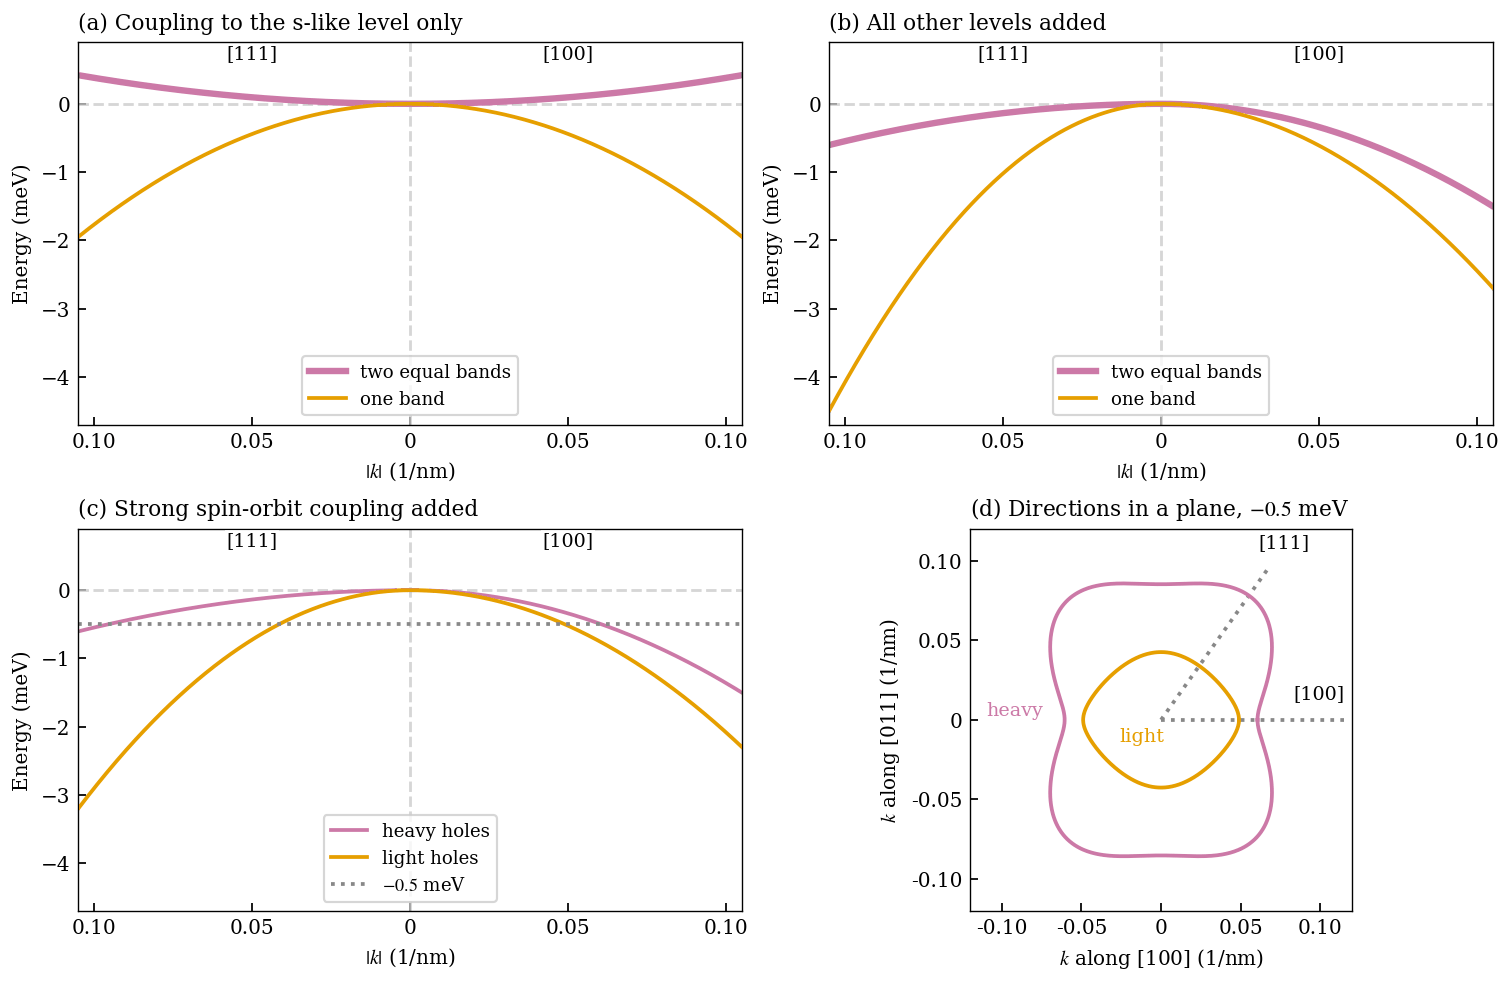

**Prediction.** Lower the s-like conduction level of this crystal from 3.77 eV to half that height above the valence top, and hold everything else fixed: its momentum coupling to the valence states, all other levels, and the strong spin-orbit limit. The light holes should become much lighter and their contour rounder. The heavy-hole masses along [100] and [111] should not change at all.

The argument takes the panels in order.

**Panel (a): the size of the push.** The pink pair curves upward with the free-electron mass, because for these two bands the s-like level does nothing. That level couples only to the p-like valence state pointing along $\mathbf k$, and pushes it down. At the frame edge, $|k| = 0.105$ nm⁻¹, read the vertical distance between pink and orange and call it $\Delta$. This is the whole effect of the s-like level at that $k$, and it is the same on both sides.

In second order the push is inversely proportional to the energy separation. Halving the separation doubles it, so the orange curve should drop by one further $\Delta$ at both edges, while pink stays put.

**Panel (b): the direction dependence.** The other levels bend the pink pair downward and make [111] differ from [100]. Their contribution adds to that of the s-like level, so the change carries over unaltered: orange drops by $\Delta$ at each edge, enough to leave the present frame on both sides, and pink again keeps its place.

**Panel (c): the share that reaches the holes.** Along these two directions, strong spin-orbit coupling leaves the heavy holes on the pink curve of (b). The light-hole energy is a weighted mean of the two curves in (b), two thirds orange and one third pink; the edge values confirm it on either side. The light-hole curve should therefore drop by $2\Delta/3$ at the edges.

**Panel (d): the new contours.** The bands are parabolic along each ray, so an edge energy $E_\text{edge}$ in (c) fixes where the −0.5 meV contour crosses that ray:

$$k = 0.105\ \text{nm}^{-1}\sqrt{\frac{0.5\ \text{meV}}{|E_\text{edge}| + 2\Delta/3}}$$

With your reading of $\Delta$, the orange contour should cross [100] near 0.038 nm⁻¹ and [111] near 0.034 nm⁻¹. The ratio of these two radii falls from 1.18 to about 1.11. The contour becomes rounder because an isotropic term has grown beside an unchanged anisotropic one.

The pink contour should keep its crossings with both dotted rays, and with them its pinched waist. Between such symmetry directions the protection is only approximate, since there the heavy-hole state contains a little of the p-like state along $\mathbf k$. The top of the contour, along [011], tests this. The inverse heavy mass there, in units of $1/m_0$, is

$$\gamma_1 - \sqrt{\gamma_2^2 + 3\gamma_3^2},$$

where the Luttinger parameters $\gamma_1, \gamma_2, \gamma_3$ describe the curvatures of the valence bands. The change takes them from (4.528, 0.475, 1.546) to (6.409, 1.415, 2.486), and the inverse mass from 1.81 to 1.88. The pink contour should move inward there by about 2 %, barely more than the width of its line.

The starting curves come from an empirical-pseudopotential calculation for a diamond-type lattice, with spin-orbit coupling added afterwards at fixed $\gamma_1, \gamma_2, \gamma_3$. Its local form factors fix the gap and the coupling only roughly, so the masses may lie far from measured ones. The pinning of the heavy holes does not depend on those numbers: it follows from which valence state the s-like level can reach. If a redrawn pink contour shifted on the [100] or [111] ray, something other than the s-like level would have been changed too.

Run time: a run of the calculation behind this took 14 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
